# The Smoluchowski equation and its first inverse-friction correction

**Student:** At strong friction I cross out the acceleration in the Langevin equation and get diffusion in a potential. What does that step lose, and how would I compute the loss?

**Lecturer:** It keeps the first term of a series in the inverse friction, and we can derive the following terms. Here are the premises. A coordinate $x$ with constant mass $m$ moves on the whole line in a smooth, time-independent, confining potential $U(x)$. A bath at temperature $T$ supplies a constant friction rate $\gamma$ and Gaussian white noise $\xi$ of zero mean:

$$\dot x=v,\qquad m\dot v=-U'(x)-m\gamma v+\xi(t),\qquad \langle\xi(t)\xi(t')\rangle=2m\gamma k_BT\,\delta(t-t'). \tag{1}$$

Thus $\gamma$ is an inverse time and the friction coefficient is $m\gamma$. I abbreviate

$$\theta=\frac{k_BT}{m},\qquad f(x)=\frac{U'(x)}{m},\qquad \partial=\frac{\partial}{\partial x}.$$

An operator such as $\partial$ acts on everything to its right, whereas a prime differentiates just the function that carries it. The Fokker–Planck equation of (1) for the phase-space density $W(x,v,t)$ is the Kramers equation,

$$\partial_tW=-v\,\partial W+f\,\partial_vW+\gamma\,\partial_v\left(vW+\theta\,\partial_vW\right). \tag{2}$$

I assume that $W$ falls off fast enough in $x$ and $v$ for integrations by parts to leave no boundary terms. We want a closed equation for the position density $n(x,t)=\int W\,dv$.

## Velocity moments

**Student:** Then integrate (2) over $v$. The last two terms are derivatives with respect to $v$ and drop out.

**Lecturer:** That gives $\partial_tn=-\partial j$ with the current $j=\int vW\,dv$, which is still unknown. The equation for $j$ contains the second moment, and so on. To organise this chain I use polynomials $P_k(v)$ on which the bath term acts diagonally. Define them by

$$G(s,v)=e^{sv-\theta s^2/2}=\sum_{k=0}^\infty P_k(v)\frac{s^k}{k!},$$

so that $P_0=1$, $P_1=v$ and $P_2=v^2-\theta$. Differentiation gives $\partial_vG=sG$ and $vG=\partial_sG+\theta sG$, and these two combine to $\theta\,\partial_v^2G-v\,\partial_vG=-s\,\partial_sG$. Comparing powers of $s$, we have

$$\partial_vP_k=kP_{k-1},\qquad vP_k=P_{k+1}+k\theta P_{k-1},\qquad \theta\,\partial_v^2P_k-v\,\partial_vP_k=-kP_k. \tag{3}$$

Now set $q_k(x,t)=\int P_kW\,dv$, so that $q_0=n$ and $q_1=j$. The average of $G$ over a Maxwell distribution at temperature $T$ is 1. Hence all $q_k$ with $k\ge1$ vanish for that distribution, and they measure the departure from it.

Multiply (2) by $P_k$ and integrate over $v$. By the second relation in (3), the streaming term gives $-\partial(q_{k+1}+k\theta q_{k-1})$. After one integration by parts, the first relation turns the force term into $-kfq_{k-1}$. The bath term, integrated by parts, becomes $\gamma\int W(\theta\,\partial_v^2P_k-v\,\partial_vP_k)\,dv$, which is $-k\gamma q_k$ by the third relation. Together,

$$\partial_tq_k=-k\gamma\,q_k-kA\,q_{k-1}-\partial q_{k+1},\qquad A=\theta\,\partial+f. \tag{4}$$

The product rule gives the commutator that we shall need:

$$\partial A-A\,\partial=f'. \tag{5}$$

## Eliminating the velocity

**Student:** You have traded one equation for infinitely many. If you now cut the chain at a convenient place, why should I believe the coefficient that comes out?

**Lecturer:** I shall sort the terms by powers of $1/\gamma$, and each order will then involve finitely many moments. In (4) every moment with $k\ge1$ has a damping term of rate $k\gamma$, while $n$ has none. I use this through two further premises.

First, $\gamma$ is taken large at fixed potential, fixed temperature and fixed spatial scale of $n$, and the result is a formal series in $1/\gamma$. If $d$ is the shortest length over which $n$ or $U''$ changes appreciably, the premise is that

$$\frac{\theta}{\gamma^2d^2}\ll1,\qquad \frac{|f|}{\gamma^2d}\ll1,\qquad \frac{|f'|}{\gamma^2}\ll1 \tag{6}$$

in the region that holds the probability.

Second, I consider the slow stage of the motion, $t\gg1/\gamma$, and seek the solutions in which the higher moments depend on time through the density alone:

$$q_k=Q_k\,n,\qquad Q_0=1.$$

The $Q_k$ are time-independent differential operators in $x$. The equation with $k=0$ then reads

$$\partial_tn=\mathcal L\,n,\qquad \mathcal L=-\partial Q_1.$$

**Student:** So you set the time derivatives of the higher moments to zero.

**Lecturer:** No. They follow $n$, so $\partial_tq_k=Q_k\mathcal L\,n$, and this term has to be kept. Insert it in (4), require the equation to hold for arbitrary $n$, and solve for the damping term. For $k\ge1$,

$$Q_k=-\frac1\gamma\left[AQ_{k-1}+\frac1k\left(\partial Q_{k+1}+Q_k\mathcal L\right)\right]. \tag{7}$$

**Student:** That has $Q_k$ on both sides, and $Q_{k+1}$ as well. It doesn't look like a solution.

**Lecturer:** It can be iterated. Keeping the first term in the bracket gives $Q_k=(-A/\gamma)^k$, so $Q_k$ is of order $\gamma^{-k}$ and $\mathcal L$ is of order $\gamma^{-1}$. With the prefactor included, the terms $\partial Q_{k+1}$ and $Q_k\mathcal L$ are then both of order $\gamma^{-k-2}$. Each further insertion into (7) adds two more powers of $1/\gamma$. Therefore

$$Q_k=\frac{1}{\gamma^k}\left(Q_k^{(0)}+\frac{Q_k^{(1)}}{\gamma^2}+\frac{Q_k^{(2)}}{\gamma^4}+\cdots\right),\qquad Q_k^{(0)}=(-A)^k, \tag{8}$$

and $\mathcal L$ is a series in odd powers of $1/\gamma$. Its first term is $\partial A/\gamma$, which gives the Smoluchowski equation,

$$\partial_tn=\frac1\gamma\,\partial A\,n=\frac{1}{m\gamma}\,\partial\left(k_BT\,\partial n+U'n\right). \tag{9}$$

This is what you get by crossing out the acceleration. There is no term in $\gamma^{-2}$, so the first correction is of order $\gamma^{-3}$.

## The first correction

**Lecturer:** Take (7) with $k=1$ and collect the terms in $\gamma^{-3}$. They need $Q_2^{(0)}=A^2$, $Q_1^{(0)}=-A$ and the leading term of $\mathcal L$:

$$Q_1^{(1)}=-\left(\partial A^2-A\,\partial A\right)=-\left(\partial A-A\,\partial\right)A=-f'A.$$

The last step is the commutator (5). The current is therefore

$$j=-\frac1\gamma\left(1+\frac{f'}{\gamma^2}\right)A\,n+O(\gamma^{-5}).$$

Restore $U$ and $T$ and use $\partial_tn=-\partial j$:

$$\boxed{\;\frac{\partial n}{\partial t}=\frac{\partial}{\partial x}\left\{\frac{1}{m\gamma}\left[1+\frac{U''(x)}{m\gamma^2}\right]\left(k_BT\,\frac{\partial n}{\partial x}+U'n\right)\right\}+O(\gamma^{-5})\;} \tag{10}$$

The equation keeps the Smoluchowski form, with a local mobility and a local diffusion coefficient

$$\mu(x)=\frac{1}{m\gamma}\left[1+\frac{U''(x)}{m\gamma^2}\right],\qquad D(x)=k_BT\,\mu(x).$$

The mobility is raised where the potential curves upward and lowered where it curves downward.

**Student:** The thing I crossed out was inertia, which is $\partial_tj$. Why not restore that term and leave the second moment at its thermal value, with $q_2=0$?

**Lecturer:** Because the two effects are of the same order. The term $A\,\partial A\,n$ comes from $\partial_tj$, and the term $\partial A^2n$ comes from $q_2$. Each contains $\theta^2n'''$. In their difference the third and second derivatives of $n$ cancel, and $f'An$ remains. With $q_2=0$ you would keep one of the two and obtain a fourth derivative of $n$ in the evolution equation at order $\gamma^{-3}$. You would find it even in a region where the force vanishes, where (10) has no correction at all.

## The remainder

**Student:** You wrote $O(\gamma^{-5})$ without looking at the term. Is it just another factor in the mobility?

**Lecturer:** One more pass through (7) will tell. For $k=2$ the terms in $\gamma^{-4}$ give

$$Q_2^{(1)}=Af'A+\tfrac12\left(\partial A^2-A^2\partial\right)A=\tfrac32\,Af'A+\tfrac12\,f'A^2,$$

since (5), applied twice, gives $\partial A^2-A^2\partial=f'A+Af'$. We now know that $\mathcal L=\partial A/\gamma+\partial f'A/\gamma^3+\cdots$. For $k=1$ the terms in $\gamma^{-5}$ are then

$$Q_1^{(2)}=-\left(\partial Q_2^{(1)}-A\,\partial f'A-f'A\,\partial A\right)=-BA,$$

$$B=\tfrac32\,\partial Af'+\tfrac12\,\partial f'A-A\,\partial f'-f'A\,\partial .$$

Replace $A\,\partial$ by $\partial A-f'$ in the last two terms, and then use the operator identities $Af'=f'A+\theta f''$ and $\partial f'=f'\partial+f''$. This leaves

$$B=2f'^2+f''A+\tfrac12\theta\,\partial f''=2f'^2+ff''+\tfrac12\theta f'''+\tfrac32\theta f''\partial . \tag{11}$$

The first term omitted from (10) is $\gamma^{-5}\,\partial BA\,n$. Each term of $B/\gamma^4$ is of the order of $f'/\gamma^2$ times one of the three small parameters in (6). Wherever $U'''\ne0$, the last term of (11) brings a third derivative of $n$ into the evolution equation. At that order the equation is therefore no longer a diffusion equation with a modified mobility.

## The Boltzmann state

**Student:** A mobility that depends on position worries me. Shouldn't probability pile up where the motion is slow, and spoil the equilibrium distribution?

**Lecturer:** Take $n_{\rm eq}\propto e^{-U/k_BT}$. It obeys $\theta n_{\rm eq}'=-fn_{\rm eq}$, which says $An_{\rm eq}=0$. The leading current, its correction and the remainder all have $A$ standing on the right, so each vanishes separately in this state.

You can see the compensation by writing the right side of (10) as

$$\partial^2(Dn)-\partial\left[(D'-\mu U')\,n\right].$$

The drift velocity is $-\mu U'+D'$. Without the part $D'$, the state of zero current would be proportional to $n_{\rm eq}/D$, which is your pile-up. The elimination supplies the $D'$ that removes it.

**Student:** Being stationary doesn't make the state stable.

**Lecturer:** For stability, write (10) as $\partial_tn=\partial\left[Dn_{\rm eq}\,\partial(n/n_{\rm eq})\right]$ and insert a mode $n=n_{\rm eq}\,g(x)\,e^{-\lambda t}$. This gives the Sturm–Liouville problem

$$-\left(Dn_{\rm eq}\,g'\right)'=\lambda\,n_{\rm eq}\,g .$$

Multiply by $g$ and integrate by parts:

$$\lambda=\frac{\int D\,n_{\rm eq}\,g'^2\,dx}{\int n_{\rm eq}\,g^2\,dx}. \tag{12}$$

If $U''>-m\gamma^2$ everywhere, then $D$ is positive. No mode grows in that case, and $\lambda=0$ requires constant $g$, which is the Boltzmann state.

Equation (12) also lets us include the remainder in a rate. In first-order perturbation theory it adds $\theta\gamma^{-5}\int g'B\,(n_{\rm eq}g')\,dx$ to the numerator. For the derivative term of $B$, an integration by parts with $\theta n_{\rm eq}'=-fn_{\rm eq}$ gives

$$\theta\int f''g'\,(n_{\rm eq}g')'\,dx=-\tfrac12\int n_{\rm eq}\,g'^2\left(ff''+\theta f'''\right)dx .$$

For decay rates through order $\gamma^{-5}$, the remainder is thus equivalent to adding $b/\gamma^4$ to the square bracket in (10), where

$$b(x)=2f'^2+\tfrac14\left(ff''-\theta f'''\right). \tag{13}$$

## The harmonic well

**Student:** I would still like a check that doesn't use your operators.

**Lecturer:** Take $U=\tfrac12m\omega_0^2x^2$, so that $f'=\omega_0^2$ and $B=2\omega_0^4$. Multiply (10), with its remainder, by $x$ and integrate by parts. Since $\int An\,dx=\omega_0^2\langle x\rangle$, the mean position decays exponentially at the rate

$$\lambda=\frac{\omega_0^2}{\gamma}\left(1+\frac{\omega_0^2}{\gamma^2}+\frac{2\omega_0^4}{\gamma^4}+\cdots\right). \tag{14}$$

Now average the Langevin equation (1) directly. The force is linear, so the mean obeys the equation of a damped oscillator, whose decay rates solve $\lambda^2-\gamma\lambda+\omega_0^2=0$:

$$\lambda_\pm=\frac\gamma2\left(1\pm\sqrt{1-4\omega_0^2/\gamma^2}\right).$$

For $\gamma>2\omega_0$ the binomial series of the square root converges, and

$$\lambda_-=\frac{\omega_0^2}{\gamma}+\frac{\omega_0^4}{\gamma^3}+\frac{2\omega_0^6}{\gamma^5}+\cdots .$$

This agrees with (14) term by term. In particular, (10) reproduces the rate $(\omega_0^2/\gamma)(1+\omega_0^2/\gamma^2)$.

To see how far this agreement of (14) with the exact root $\lambda_-$ carries, I plot both against $\omega_0/\gamma$ in units of the Smoluchowski rate $\omega_0^2/\gamma$, cutting the series after one, two and three terms. Every truncation lies below the exact rate, and each added term follows it to weaker friction. Near critical damping, $\omega_0/\gamma=1/2$, where the exact rate reaches twice the Smoluchowski value, all three fall well short.

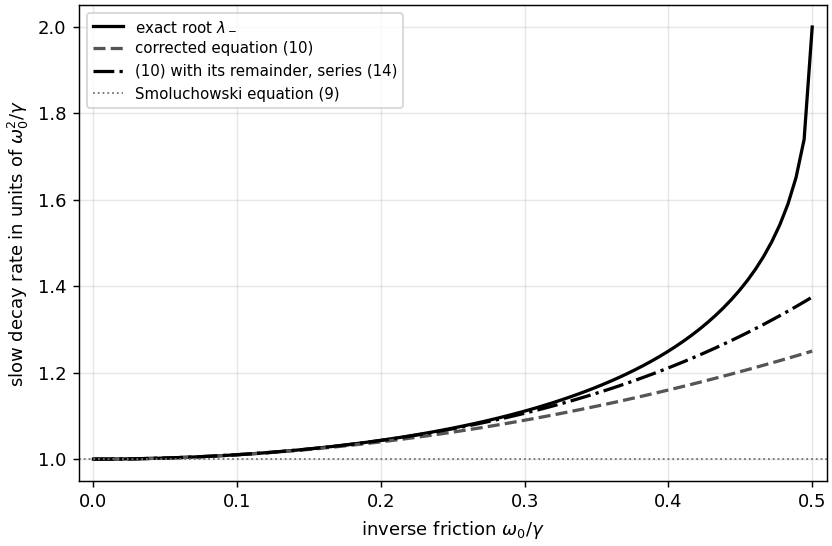

**Student:** But the root $\lambda_+$ has disappeared. Can I start (10) from my actual initial density?

**Lecturer:** That root belongs to the initial transient, which the second premise excludes, and the transient does shift the starting value. With zero initial mean velocity, the oscillator equation gives

$$\langle x\rangle_t=\langle x\rangle_0\,\frac{\lambda_+e^{-\lambda_-t}-\lambda_-e^{-\lambda_+t}}{\lambda_+-\lambda_-}.$$

The slow exponential has the amplitude $\langle x\rangle_0(1+\omega_0^2/\gamma^2+\cdots)$. The shift is of the same relative order as the correction in (10), so you must start (10) from the slow solution extrapolated back to $t=0$. Decay rates do not depend on this starting value, and I shall use one for the illustration.

## A buckled silicon nanobeam in gas

**Lecturer:** Model the beam as an Euler–Bernoulli beam with stretching, clamped at both ends. It has length $L$, width $w$, thickness $h$, cross-section $S=wh$, second moment of area $I=wh^3/12$, Young's modulus $E$ and density $\rho$. Its ends are pushed together by $\varepsilon L$. As a premise of the model, the deflection in the thickness direction is restricted to the single shape

$$u(z)=\frac x2\left(1-\cos\frac{2\pi z}{L}\right),\qquad 0\le z\le L,$$

so that $x$ is the displacement of the midpoint. With subscripts $z$ for derivatives along the beam, the bending and stretching energies add up to

$$U=\frac{EI}{2}\int_0^Lu_{zz}^2\,dz+\frac{ESL}{2}\left(\frac{1}{2L}\int_0^Lu_z^2\,dz-\varepsilon\right)^2 .$$

The integrals of $u^2$, $u_z^2$ and $u_{zz}^2$ are $3Lx^2/8$, $\pi^2x^2/(2L)$ and $2\pi^4x^2/L^3$. The first fixes the kinetic energy and gives $m=3\rho SL/8$. Insert the other two, complete the square in $x^2$ and drop a constant. For compression above $\varepsilon_c=\pi^2h^2/(3L^2)$ the result is a quartic double well,

$$U=\Delta U\,(y^2-1)^2,\qquad y=\frac{x}{x_0},\qquad x_0=\frac{2L}{\pi}\sqrt{\varepsilon-\varepsilon_c},\qquad \Delta U=\frac{ESL}{2}(\varepsilon-\varepsilon_c)^2 .$$

Define $\omega_b^2=-U''(0)/m=4\Delta U/(mx_0^2)$ and $\eta=\omega_b^2/\gamma^2$. The square bracket in (10) becomes $1+\eta(3y^2-1)$.

**Student:** Which inputs describe silicon, and which are your choice?

**Lecturer:** The elastic constants are compiled bulk values (Oses 2018), $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa, which the model applies to the beam. Let the beam lie along [100]. Zero lateral stress makes each lateral strain $-C_{12}/(C_{11}+C_{12})$ times the axial strain, so $E=C_{11}-2C_{12}^2/(C_{11}+C_{12})$, which is 130 GPa.

I choose $L$ = 10000 nm, $w$ = 50 nm, $h$ = 25 nm, $\varepsilon/\varepsilon_c$ = 1.25 and $T$ = 300 K. The density is an assumed model parameter, $\rho$ = 2300 kg/m³. The gas is represented by the bath in (1), with an assumed friction rate $\gamma$ = 3.0 × 10⁷ s⁻¹. The results are therefore those of this model.

The mass is 1.08 × 10⁻¹⁷ kg, and the minima lie at $x_0$ = 14.4 nm on either side of the straight position. The barrier is 134 meV, or 5.18 times $k_BT$. Further, $\omega_b$ = 6.18 × 10⁶ s⁻¹ and $\eta$ = 0.0425. The bracket has its smallest value, 0.958, at the top of the barrier, so $D$ is positive everywhere. At the minima the bracket is 1.08.

**Student:** The curvature of a quartic grows without bound. Your conditions (6) must fail somewhere.

**Lecturer:** The ratio $f'/\gamma^2$ reaches 1 at $y^2=(1+1/\eta)/3$. The potential there lies 267 times $k_BT$ above the minima, and the Boltzmann weight is reduced by the exponential of minus that number. In a well, take for $d$ the thermal width $\sqrt{\theta/(2\omega_b^2)}$. In the harmonic approximation, at a distance $d$ from the minimum, all three parameters in (6) equal $2\eta$, which is 0.0850.

Now we compute the slowest nonzero decay rate. By the Sturm–Liouville oscillation theorem its mode has one node, so in this symmetric potential $g$ is odd. It describes the equalisation of the populations of the two wells, and its rate is the minimum of (12) over odd $g$. I expand $\sqrt{n_{\rm eq}}\,g$ in the odd members of the first forty harmonic-oscillator functions, with oscillator length 0.22 $x_0$, and diagonalise. I do this with the bracket set to 1, with the bracket of (10), and with the term (13) added.

For a comparison that makes no expansion in $1/\gamma$, I also solve the chain (4) for its slowest odd mode. There I expand each $q_k/\sqrt{n_{\rm eq}}$ in the same forty functions and keep the moments through $k=8$.

| Description | Rate $\lambda$ (s⁻¹) | Deviation from the chain (%) |
|---|---|---|
| Smoluchowski equation (9) | 2951 | 3.41 |
| Corrected equation (10) | 2847 | -0.24 |
| Equation (10) with the term (13) | 2854 | 0.02 |
| Moment chain (4) | 2853 | reference |

**Student:** Each order comes closer, but the sign surprises me. The beam spends most of its time in the wells, where the mobility has gone up. Why does the rate go down?

**Lecturer:** Because (12) weights the mobility with $n_{\rm eq}g'^2$, and this weight is concentrated where $g$ changes from one well's value to the other's. To first order in $\eta$, the correction multiplies the Smoluchowski rate by $1+\eta\,(3\overline{y^2}-1)$, where the bar denotes the average with the weight of the uncorrected mode. That weight has a root-mean-square $y$ of 0.24, inside the inflection points at $y=\pm1/\sqrt3$. The average $3\overline{y^2}-1$ is accordingly negative, −0.83, and the reduced mobility on the barrier decides the sign.

For this model beam, the first inverse-friction correction lowers the rate of relaxation between the two buckled states by 3.5 %. It reduces the deviation from the moment chain of the Kramers equation from 3.41 % to 0.24 %.